Contacts 1, 2 and 3 are fixed on the edge of a uniform disc; you choose the place for 4. Two four-contact resistance readings then give the sheet resistance $R_s$, either by averaging them, which is exact only if they are equal, or by solving van der Pauw's equation. The readings differ by the voltage between 2 and 4, divided by the current, when current flows from 1 to 3.

Cover panel (b). From the map, calculated for point contacts, order the green squares by averaging error, smallest first. Then uncover (b): a clamp blocks 60°. Which square and which method do you choose?

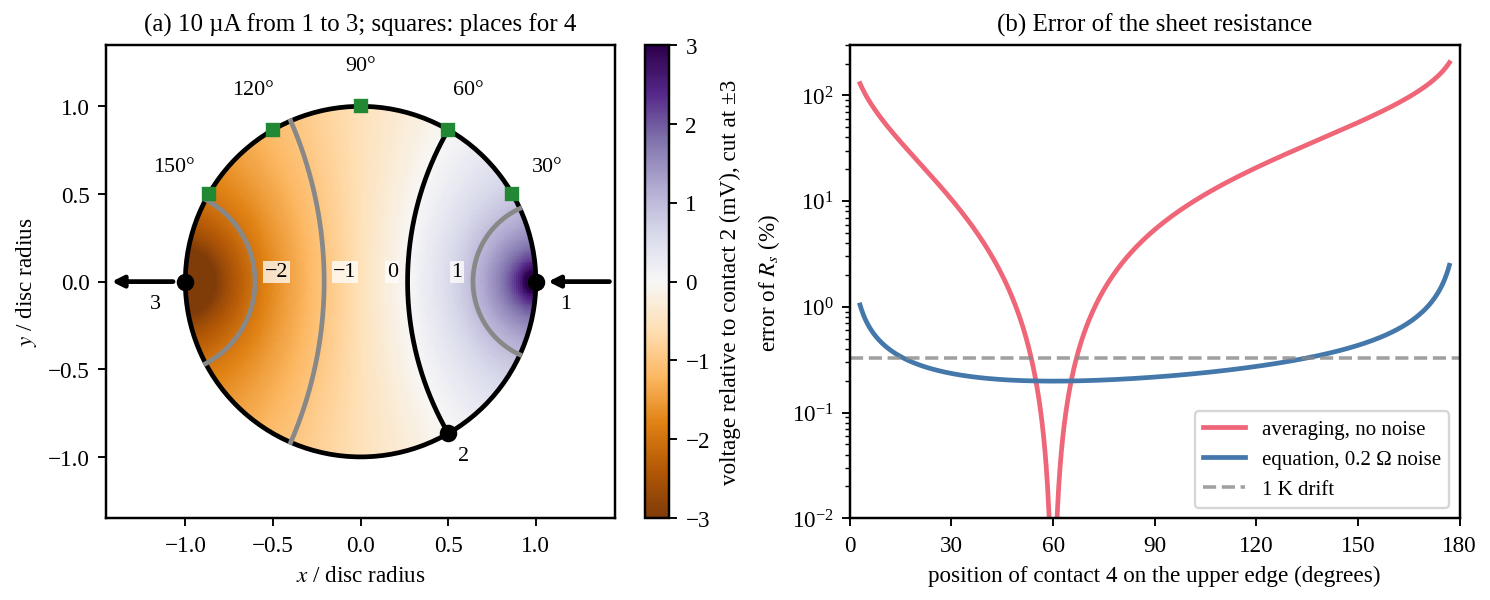

**Order:** 60°, 90°, 30°, 120°, 150°.

The black zero line from contact 2 ends at 60°. The squares at 30° and 90° are equally far from there, but voltage changes faster near a current contact: 30° lies close to the +1 mV line, 90° only about midway to −1 mV. Half a millivolt at 10 µA means readings about 50 Ω apart. The square at 120° is just past −1 mV, and 150° almost reaches −2 mV.

**Choice:** 90°, with the equation. Compare the red and blue curves there: with 0.2 Ω noise in each reading, only blue stays below the 1 K drift line. Its flat floor also shows how far contact 4 may be moved.